Appendix: Spin-resolved scattering of an electron from a one-electron target

Conventions. The target is one electron bound to a fixed centre, neutral as a whole, with a spatially non-degenerate ground state φ. The Hamiltonian contains no spin operators and is symmetric under exchange of the two electrons. Scattering is elastic, with wave number k before and after. Spin states |↑↓⟩ list the free electron first and the bound electron second. An asterisk denotes complex conjugation. The symbol P stands for the exchange of the two spins, P|↑↓⟩ = |↓↑⟩, while Pₑ and P_d are polarisations along a common axis.

Problem 1. Amplitudes for total spin 0 and 1

Let Ψ(r₁, r₂) be the spatial solution for which electron 1 is incident and electron 2 is bound, before any symmetry is imposed. Its elastic asymptotic forms are

r₁ → ∞: Ψ → [exp(ikz₁) + f exp(ikr₁)/r₁] φ(r₂)
r₂ → ∞: Ψ → g [exp(ikr₂)/r₂] φ(r₁)

Here f is the direct and g the exchange amplitude, both functions of the scattering angle. Find the amplitude operator in spin space and its eigenvalues.

Solution. Let χ be the incoming spin state. Antisymmetry under simultaneous exchange of positions and spins gives the full state

Φ = [Ψ(r₁, r₂) χ − Ψ(r₂, r₁) Pχ]/√2.

Take r₁ → ∞. The first term supplies the incident wave and the outgoing amplitude f. In the second term r₁ is the second argument of Ψ, so this term supplies the outgoing amplitude g. Hence

Φ → {exp(ikz₁) χ + [exp(ikr₁)/r₁] (f − gP) χ} φ(r₂)/√2.

The region r₂ → ∞ gives the same ratio of outgoing to incident wave with the labels exchanged. The amplitude operator is therefore

F = f − gP, with P = (1 + σ₁·σ₂)/2,

where σ₁ and σ₂ are the vectors of Pauli matrices. The singlet (|↑↓⟩ − |↓↑⟩)/√2 changes sign under P, and the three triplet states do not. Thus

singlet: f_s = f + g
triplet: f_t = f − g

and, inversely, f = (f_s + f_t)/2 and g = (f_s − f_t)/2.

Problem 2. Unpolarised cross section and spin flip

Both electrons are first taken as unpolarised. Find the differential cross section. Then let the incoming electron have spin ↑ while the target stays unpolarised, and find the cross section for an outgoing electron with spin ↓.

Solution. The unpolarised initial state gives each of the four spin states the weight 1/4. Summing over final spins yields

dσ/dΩ = (1/4) Tr(F†F) = |f + g|²/4 + 3|f − g|²/4.

Expanding the squares gives the equivalent form

dσ/dΩ = |f|² + |g|² − Re(f*g).

For the spin flip, F acts on the two possible initial states as

F|↑↑⟩ = (f − g)|↑↑⟩
F|↑↓⟩ = f|↑↓⟩ − g|↓↑⟩.

The first line contains no outgoing ↓ electron. The second contains one with amplitude −g. The target is in ↓ with probability 1/2, so

(dσ/dΩ)_flip = |g|²/2 = |f_s − f_t|²/8.

The word flip refers to the spin of the outgoing electron compared with that of the incoming one. Since the interaction has no spin operators, the total spin component is conserved: the target spin changes in the opposite sense.

Problem 3. Spin asymmetry and its bounds

Write σ_s and σ_t for the singlet and triplet cross sections, either both differential at one angle or both integrated over all angles. Define the asymmetry through antiparallel and parallel initial spins,

A = (σ↑↓ − σ↑↑)/(σ↑↓ + σ↑↑).

Express A by σ_s and σ_t, find its bounds, and find the cross section for partial polarisations Pₑ and P_d.

Solution. The state |↑↑⟩ is a triplet state. The state |↑↓⟩ has weight 1/2 in the singlet and 1/2 in the triplet. Total spin is conserved, so after summation over final spins the two contributions do not interfere:

σ↑↑ = σ_t
σ↑↓ = (σ_s + σ_t)/2.

Insertion into the definition gives

A = (σ_s − σ_t)/(σ_s + 3σ_t).

For a non-zero total cross section, the distances from the two candidate bounds are

A + 1/3 = 4σ_s/[3(σ_s + 3σ_t)] ≥ 0
1 − A = 4σ_t/(σ_s + 3σ_t) ≥ 0.

Therefore −1/3 ≤ A ≤ 1. The lower bound belongs to σ_s = 0 and the upper bound to σ_t = 0.

For partial polarisations, parallel spins occur with probability (1 + PₑP_d)/2 and antiparallel spins with probability (1 − PₑP_d)/2. The singlet weight is half the latter, (1 − PₑP_d)/4, and the triplet weight is (3 + PₑP_d)/4. With the unpolarised cross section σ̄ = (σ_s + 3σ_t)/4,

σ(Pₑ, P_d) = σ̄ (1 − A PₑP_d).

A positive A thus lowers the cross section for polarisations of equal sign and raises it for polarisations of opposite sign.

Problem 4. The limit of low energy

Define the scattering length of each spin channel by a = −lim tan δ/k for k → 0, where δ is the s-wave phase shift, and let both lengths be finite. Find the integrated cross sections at k = 0. Extend them to finite k in a model that keeps the s wave and sets k cot δ = −1/a in each channel.

Solution. The s-wave amplitude is

exp(iδ) sin δ/k = 1/(k cot δ − ik).

With the model's phase shift this becomes

f_s = −a_s/(1 + ika_s)
f_t = −a_t/(1 + ika_t).

Neither amplitude depends on angle, so integration over directions multiplies its squared modulus by 4π. Combining the channels with weights 1/4 and 3/4 gives

σ̄(k) = π [a_s²/(1 + k²a_s²) + 3a_t²/(1 + k²a_t²)].

At k = 0 this reduces to

σ̄(0) = π(a_s² + 3a_t²).

For the spin flip, the difference of the amplitudes is

f_s − f_t = −(a_s − a_t)/[(1 + ika_s)(1 + ika_t)].

The terms proportional to ika_sa_t have cancelled in the numerator. Multiplying |f_s − f_t|²/8 by 4π yields

σ_flip(k) = (π/2)(a_s − a_t)²/[(1 + k²a_s²)(1 + k²a_t²)].

The flip cross section at k = 0 is (π/2)(a_s − a_t)² and vanishes for equal scattering lengths. It depends on the relative sign of the lengths, whereas σ̄(0) does not.

The asymmetry follows from the two channel cross sections. After multiplication by the common denominator, the terms k²a_s²a_t² cancel in the numerator and add in the denominator:

A(k) = (a_s² − a_t²)/(a_s² + 3a_t² + 4k²a_s²a_t²).

If |a_s| > |a_t| and a_t ≠ 0, A is positive and decreases with k in this model.

Problem 5. Scaling to a hydrogenic donor

A donor in a semiconductor is modelled by a fixed point charge +e and electrons of isotropic effective mass μmₑ in a single band minimum. A static dielectric constant ε screens all Coulomb interactions. Show how the scattering lengths depend on μ and ε.

Solution. Define the donor's Bohr radius and Rydberg energy by

a_D = (ε/μ) a₀
R_D = (μ/ε²) Ry,

where a₀ and Ry are the atomic Bohr radius and Rydberg energy. These definitions give

ħ²/(2μmₑa_D²) = R_D
e²/(4πε₀εa_D) = 2R_D.

With positions written as r = a_Dρ, the Hamiltonian of the free and the bound electron becomes

H/R_D = −∇₁² − ∇₂² − 2/ρ₁ − 2/ρ₂ + 2/ρ₁₂.

No material parameter remains on the right. The scattering lengths are therefore

a_s = c_s a_D
a_t = c_t a_D

with pure numbers c_s and c_t that are independent of μ and ε. All low-energy cross sections scale as a_D², hence as (ε/μ)² at fixed ka_D. The energy enters through ka_D = √(E/R_D).

Problem 6. An electron on a neutral phosphorus donor in silicon

Apply the results to a hydrogenic model of the neutral P donor in Si. The static dielectric constant is ε = 11.7, a compiled value for 300 K (Ioffe Institute), held fixed in the model. The effective mass ratio μ = 0.3 and the scattering-length numbers c_s = 6 and c_t = 1.8 are assumed. The free electron has kinetic energy E = 0.2 meV, and the neutral donors have density n = 10¹⁵ cm⁻³ and scatter independently.

(a) Find the cross sections and the asymmetry at zero energy and at E.
(b) Find the mean free path for unpolarised spins, and the change of cross section for Pₑ = 0.5 and P_d = 0.6.
(c) Find the factor by which one collision with an unpolarised donor changes the polarisation of the free electrons.

Solution. (a) The scaled Bohr radius is a_D = 2.06 nm and the scaled Rydberg energy is R_D = 29.8 meV. The scattering lengths follow as

a_s = 12.4 nm
a_t = 3.71 nm.

The first hydrogenic excitation costs 3R_D/4 = 22.4 meV. This exceeds E, so excitation of the donor is closed and the elastic formulas apply. The wave number is k = 0.0397 nm⁻¹, which gives ka_s = 0.491 and ka_t = 0.147. Inserting these values into the formulas of Problem 4 gives the following results.

Energy (meV) | σ̄ (nm²) | σ_flip (nm²) | A
0 | 612 | 118 | 0.717
0.2 | 515 | 93.0 | 0.671

Both asymmetries are positive and lie below the upper bound of 1. In this model the singlet cross section is therefore larger than the triplet cross section at both energies.

The cross section σ↑↓ for antiparallel spins falls markedly with energy, while σ↑↑ for parallel spins is much smaller and changes little, so the gap between them narrows. The integrated cross sections are plotted against E, together with the unpolarised σ̄, for fixed ε = 11.7, μ = 0.3, c_s = 6 and c_t = 1.8. The vertical line marks E = 0.2 meV.

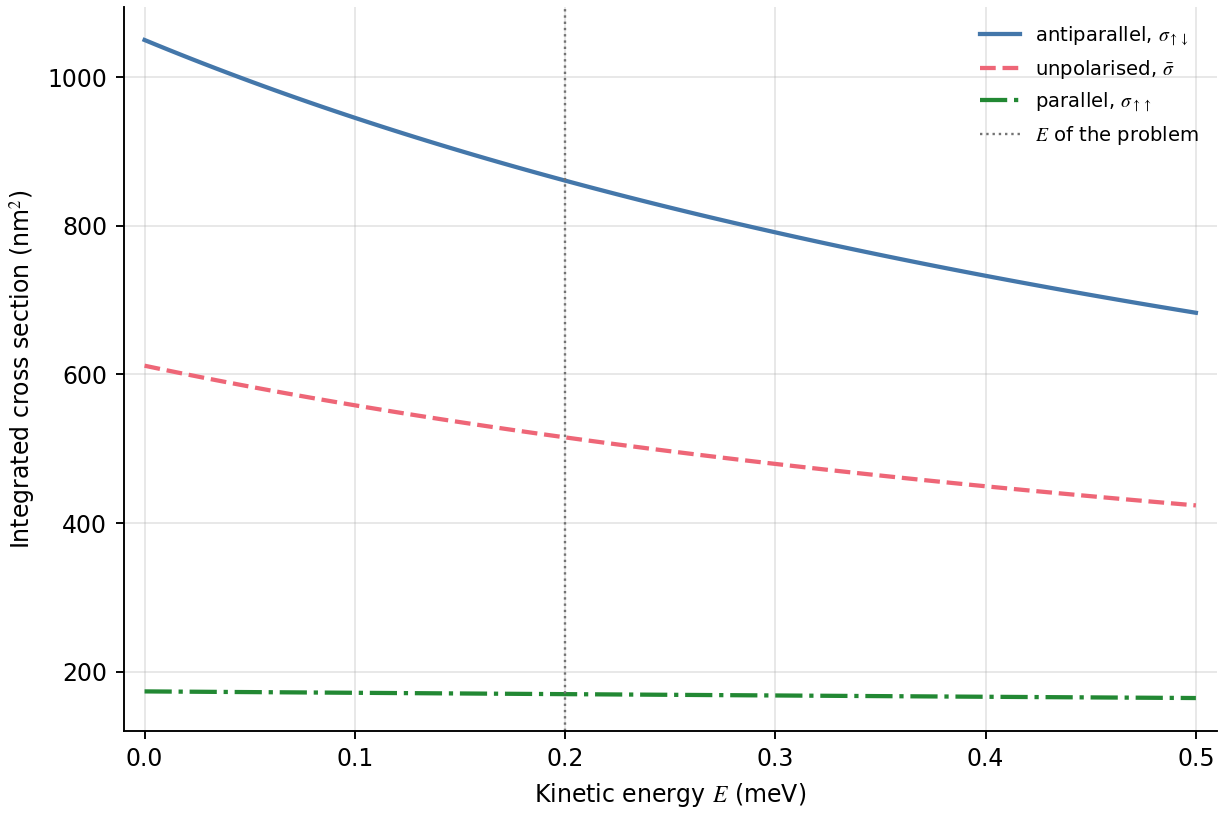

(b) For independent scatterers the mean free path is ℓ = 1/(nσ̄). At energy E and for unpolarised spins it is

ℓ = 1940 nm.

The stated polarisations have equal signs. They reduce the cross section by the fraction A PₑP_d, which is 20.1 percent, to

σ(Pₑ, P_d) = 412 nm².

The mean free path rises to 2430 nm. Reversing the donor polarisation changes the sign of the spin term and shortens the mean free path to 1620 nm.

(c) The probability that a collision with an unpolarised donor flips the free electron's spin is

w = σ_flip/σ̄ = 0.181.

An initial ↑ population is left with polarisation (1 − w) − w = 1 − 2w. An initial ↓ population gives the opposite value. By linearity, one collision multiplies any polarisation Pₑ along the chosen axis by

1 − 2w = 0.639.

The lost polarisation is transferred to the donor spins, because the total spin component is conserved. These numerical results belong to the hydrogenic model with the assumed μ, c_s and c_t.